Dear colleague,

Slurry that has passed under the wafer can meet the fresh feed again in the bow wave, the pool that the pad carries against the leading edge of the wafer and its ring. Two numbers describe what follows. The fresh fraction f is the volume fraction of the slurry entering the gap that has never been under the wafer. The utilisation u is the volume fraction of the feed that passes under the wafer at least once before it leaves the pad. I derive both from flow balances, then show how you can read them from two tungsten concentrations, and finish with numbers for a tungsten process on a pad with radial grooves.

PREMISES AND SYMBOLS

All flows are volumes per unit time, averaged over a turn of the pad.

(a) The liquid is incompressible, evaporation is left out, and mixing or polishing does not change the slurry volume. Volume flows can then be added and subtracted.

(b) The whole feed Q > 0 enters the bow wave, and all of it is unused.

(c) A flow q > 0 passes under the wafer. It comprises everything that crosses from the leading to the trailing edge, including slurry carried in the grooves. Whatever has made this passage is called used. The word records a passage and says nothing about how much oxidiser or abrasive is left.

(d) Of the flow q, a fraction e leaves the pad between the trailing edge and the next arrival at the bow wave, with 0 ≤ e ≤ 1. The remainder, (1 − e)q, returns to the bow wave. Radial grooves that discard used slurry enter the model through e.

(e) The bow wave is fully mixed, so every stream leaving it has the mean composition of the pool.

(f) The pool has a fixed volume V, set by the level at which it spills. The surplus flow B spills off the pad and does not come back.

The premises fix q as the flow that the gap takes when the pool can supply it. They do not say how q depends on pressure, speed or groove shape.

VOLUME BALANCE AND THE CONDITION ON THE FEED

The pool receives Q from the feed and (1 − e)q from the pad. It loses q to the gap and B to the spill. Since its volume is constant,

Q + (1 − e)q = q + B.   (1)

Solving for the spill gives

B = Q − eq.   (2)

A spill cannot be negative, so a pool of constant volume requires

Q ≥ eq.   (3)

The meaning of (3) is that the feed must at least replace the used slurry that the grooves discard. The total flow through the pool will appear often, so I give it a symbol:

D = Q + (1 − e)q = q + B.   (4)

The first form counts what comes in and the second counts what goes out.

THE FRESH FRACTION

Let f(t) be the unused fraction of the pool at time t. By premise (e) it is also the unused fraction of the slurry entering the gap. The pool contains the unused volume Vf. The feed adds unused slurry at the rate Q. The returning stream adds none, because every part of it has been under the wafer. The gap removes unused slurry at the rate qf, and the spill removes it at the rate Bf. Hence

V df/dt = Q − qf − Bf = Q − Df.   (5)

In the steady state the left side is zero, and

f = Q/D = Q/[Q + (1 − e)q].   (6)

This is the first result. Its denominator contains the returning flow (1 − e)q and not the whole gap flow q, since the discarded part never reaches the pool.

Equation (5) also tells you how the fresh fraction settles after you change the feed. Suppose that Q is stepped to a new value at t = 0 while q, e and V stay fixed, and that the new value satisfies (3). With f₀ the fraction at the moment of the step, and with Q and D taking their new values, the solution is

f(t) = Q/D + (f₀ − Q/D) exp(−t/τ),  τ = V/D.   (7)

Differentiating (7) gives V df/dt = −D(f₀ − Q/D) exp(−t/τ), which equals Q − Df(t), as (5) demands. The travel time around the pad does not appear in (7). The returning stream carries no unused slurry at any moment, so it does not matter when that stream left the wafer.

THE UTILISATION

A volume element can change from unused to used once. The rate at which feed is used for the first time is therefore the rate at which unused slurry enters the gap, namely qf. Dividing by the feed rate gives, in the steady state,

u = qf/Q = q/D = q/[Q + (1 − e)q].   (8)

This is the second result.

The same answer follows from the fate of a single element of feed. In a mixed pool, an element leaves for the gap with probability q/V per unit time and for the spill with probability B/V per unit time. The probability that it is still in the pool after a time t is exp[−(q + B)t/V]. The probability that it leaves through the gap is thus

∫₀^∞ (q/V) exp[−(q + B)t/V] dt = q/(q + B).   (9)

By (4), q + B = D, so (9) agrees with (8). The complementary probability, B/D, is the part of the feed that spills without having been used.

Since B ≥ 0, (9) also shows that u cannot exceed 1. It equals 1 when B = 0, which is the case Q = eq. Condition (3) is therefore what keeps (8) meaningful as a fraction of the feed.

HOW THE TWO NUMBERS ARE TIED TOGETHER

Multiply (8) by (1 − e) and add (6). The numerators sum to Q + (1 − e)q, which is D, so

f + (1 − e)u = 1.   (10)

At fixed e, the possible pairs (u, f) lie on a straight line of slope −(1 − e). To find the end of that line at the smallest permitted feed, subtract e from (6):

f − e = [Q − eQ − e(1 − e)q]/D = (1 − e)(Q − eq)/D.   (11)

The right side is not negative when (3) holds. The fresh fraction is therefore at least e, and at Q = eq one has f = e together with u = 1.

The response to the feed rate follows by differentiation at fixed q and e:

∂f/∂Q = (1 − e)q/D²,  ∂u/∂Q = −q/D².   (12)

For e < 1, more feed makes the slurry in the gap fresher and lowers the utilisation. The response to the discard fraction, at fixed Q and q, is

∂f/∂e = Qq/D²,  ∂u/∂e = q²/D².   (13)

Both derivatives are positive. A groove pattern that discards more used slurry, without changing q, raises the freshness and the utilisation together, as long as (3) still holds. The reason can be read from (2). Each unit of used slurry taken away behind the wafer is a unit that need not spill from the pool, and what spills from the pool contains unused feed.

Suppose next that you need a chosen fresh fraction f, with f < 1 and e < 1. Multiplying (6) by D gives fQ + f(1 − e)q = Q, and hence

Q = (1 − e)q f/(1 − f).   (14)

By (11), this feed satisfies (3) if the chosen f is at least e. At equal f and equal q, the feed needed is proportional to 1 − e. If the chosen f is below e, the feed that just satisfies (3) is Q = eq, and it already provides the higher fraction e.

WHAT HAPPENS WHEN THE FEED IS TOO SMALL

Let Q < eq, which implies e > 0. With the gap still taking q, the spill stops and the pool volume changes at the rate Q + (1 − e)q − q = Q − eq, which is negative. The pool empties. From then on I assume that the gap takes everything that arrives and that e keeps its value. Let qₖ be the gap flow on the k-th turn after the pool has emptied. The next turn receives the feed and the returned part of the last flow:

qₖ₊₁ = Q + (1 − e)qₖ.   (15)

Subtracting Q/e from both sides gives qₖ₊₁ − Q/e = (1 − e)(qₖ − Q/e). The deviation from Q/e is multiplied by 1 − e on every turn and tends to zero, since 0 ≤ 1 − e < 1. The gap flow settles at

q′ = Q/e,   (16)

which is less than q. All the feed now passes under the wafer, so u = 1, and the fresh fraction is f = Q/q′ = e. Cutting the feed further in this regime reduces the flow under the wafer and leaves f unchanged. The starved state thus joins the full state continuously at Q = eq.

REPEATED PASSAGES

For this section and the next I add premise (g): the slurry discarded behind the wafer has the same composition as the slurry that returns. The grooves do not select by history.

Let pₙ be the steady fraction of the slurry entering the gap that has already made n passages. Then p₀ = f. Slurry with n earlier passages, for n ≥ 1, reaches the pool in the returning stream, and it entered the gap on its last visit with n − 1. The balance for this class is

D pₙ = (1 − e)q pₙ₋₁.   (17)

From (6), (1 − e)q/D = 1 − f. Repeated use of (17) therefore gives

pₙ = f(1 − f)ⁿ.   (18)

The geometric series sums to 1, as it must. The mean number of earlier passages follows from the standard sum of n(1 − f)ⁿ, which is (1 − f)/f²:

⟨n⟩ = (1 − f)/f = (1 − e)q/Q.   (19)

You can also follow the feed instead of the gap. An element in the pool enters the gap with probability u, and after a passage it returns with probability 1 − e. The mean number of passages per element of feed is the sum

u + u(1 − e)u + u[(1 − e)u]² + … = u/[1 − (1 − e)u] = u/f = q/Q.   (20)

The third form uses (10), and the last uses (8). The mean number of passages per unit of feed does not depend on e. What e changes is how the passages are shared. Averaged over the feed that is used at all, the number of passages is (q/Q)/u = 1/f. Raising e at fixed Q and q raises f by (13), so the same number of passages is spread over more of the feed, with fewer repeats for each used element.

READING f, u AND e FROM TUNGSTEN IN THE SLURRY

The used slurry carries a label of its own, the tungsten it has taken from the wafer. Let G be the number of tungsten atoms removed per unit time. I assume that the fresh feed contains no tungsten, that all removed tungsten stays in the slurry, and that it moves with the liquid, whether dissolved or in particles. Let c₁ be the number of tungsten atoms per volume in the bow wave, and c₂ the flow-averaged value at the trailing edge. The gap gains G atoms per unit time, so

c₂ = c₁ + G/q.   (21)

The pool receives tungsten from the returning stream and loses it through the gap and the spill:

(1 − e)q c₂ = (q + B)c₁ = D c₁.   (22)

Insert (21) into (22). The left side becomes (1 − e)q c₁ + (1 − e)G, and D − (1 − e)q = Q. Therefore

c₁ = (1 − e)G/Q.   (23)

The gap flow has dropped out of the concentration in front of the wafer. As a check, the tungsten leaving the pad is eq c₂ + B c₁. With (21) and (2), this equals eq c₁ + eG + (Q − eq)c₁ = eG + Qc₁, and by (23) it equals G. No tungsten is lost from the account.

Now divide (22) by D c₂. The ratio c₁/c₂ is (1 − e)q/D, which is 1 − f. Hence

f = 1 − c₁/c₂.   (24)

Two samples, one from the bow wave and one from the trailing edge, give the fresh fraction without knowledge of G, Q or q. For the utilisation, (22) and (23) give c₂ = D c₁/[(1 − e)q] = DG/(qQ). Since q/D = u,

u = G/(Q c₂).   (25)

Finally, (23) itself yields the discard fraction:

e = 1 − Qc₁/G.   (26)

The feed rate is set by you, and G follows from the removal rate, the polished area and the atom density of the film. The two concentrations then determine all three fractions, and (21) supplies q = G/(c₂ − c₁).

Combining (19) and (23) gives one more relation, c₁ = ⟨n⟩G/q. Two pads with equal f, equal q and equal G therefore have equal tungsten concentrations in front of the wafer, whatever their discard fractions.

A TUNGSTEN PROCESS WITH RADIAL GROOVES

Take a wafer of diameter 300 mm and a feed Q = 4 cm³/s. The remaining inputs are assumed parameters of a model process:

gap flow q = 3 cm³/s;
discard fraction with radial grooves e = 0.6;
discard fraction of a comparison pad e = 0.2, with the same q;
bow-wave volume V = 20 cm³;
removal rate 5 nm/s over the whole wafer;
atom density of the tungsten film 6 × 10²² cm⁻³.

The grooves discard eq = 1.80 cm³/s of used slurry. This is less than the feed, so condition (3) holds, and (2) gives a spill of 2.20 cm³/s. The flow through the pool is D = 5.20 cm³/s. Equations (6) and (8) then give

radial grooves: f = 0.769, u = 0.577;
comparison pad: f = 0.625, u = 0.469.

Both numbers are higher with the radial grooves, as (13) requires. The mean number of passages per unit of feed is q/Q = 0.750 for both pads. Per used element it is 1/f, which is 1.30 with radial grooves and 1.60 on the comparison pad.

The advantage can be taken as a saving of feed instead. Let the radial-groove pad run at the fresh fraction of the comparison pad, f = 0.625. Equation (14) gives the feed

Q = 2 cm³/s,

which is 0.500 of the original feed. It still exceeds the discarded flow, so the gap remains full. The utilisation at this feed is u = 0.938. After the feed is stepped down, the fresh fraction in the pool approaches its new value with the time constant τ = V/D = 6.25 s from (7).

The plot below shows the steady f and u of both pads against the feed Q, with q = 3 cm³/s as long as the gap is full. The horizontal line marks f = 0.625, which the radial-groove pad reaches at Q = 2 cm³/s and the comparison pad only at 4 cm³/s. The curves of each pad bend at Q = eq, which is 1.80 cm³/s with radial grooves and 0.600 cm³/s on the comparison pad; below it the gap is starved, with u = 1 and f = e.

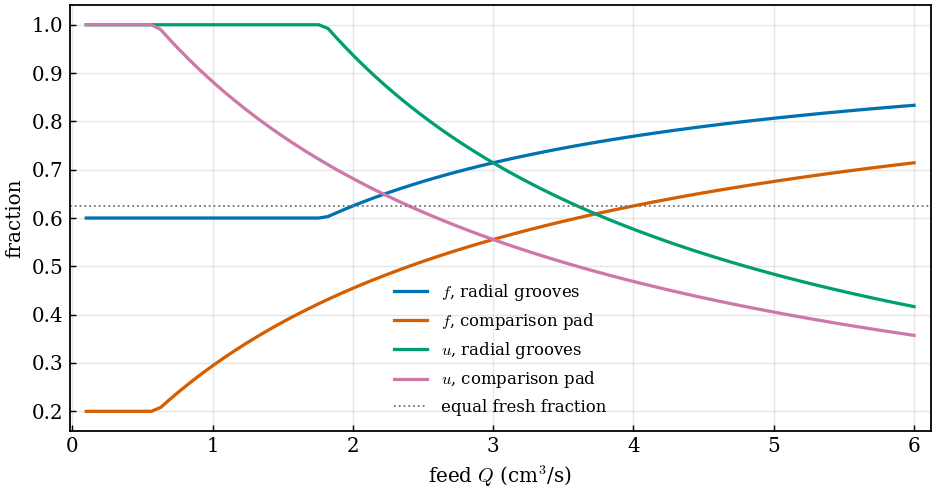

For the tungsten label, the removal rate times the wafer area times the atom density gives G = 2.12 × 10¹⁹ atoms per second. With radial grooves and the original feed, (23) and (21) predict

c₁ = 2.12 × 10¹⁸ cm⁻³ in the bow wave,
c₂ = 9.19 × 10¹⁸ cm⁻³ at the trailing edge.

Their ratio is 0.231, and (24) returns f = 0.769, the value found above from the flows. At the reduced feed, the bow-wave concentration rises to 4.24 × 10¹⁸ cm⁻³, which is also the value on the comparison pad at the original feed. In this model, the radial grooves thus deliver the same fresh fraction and the same tungsten concentration to the leading edge with the smaller feed.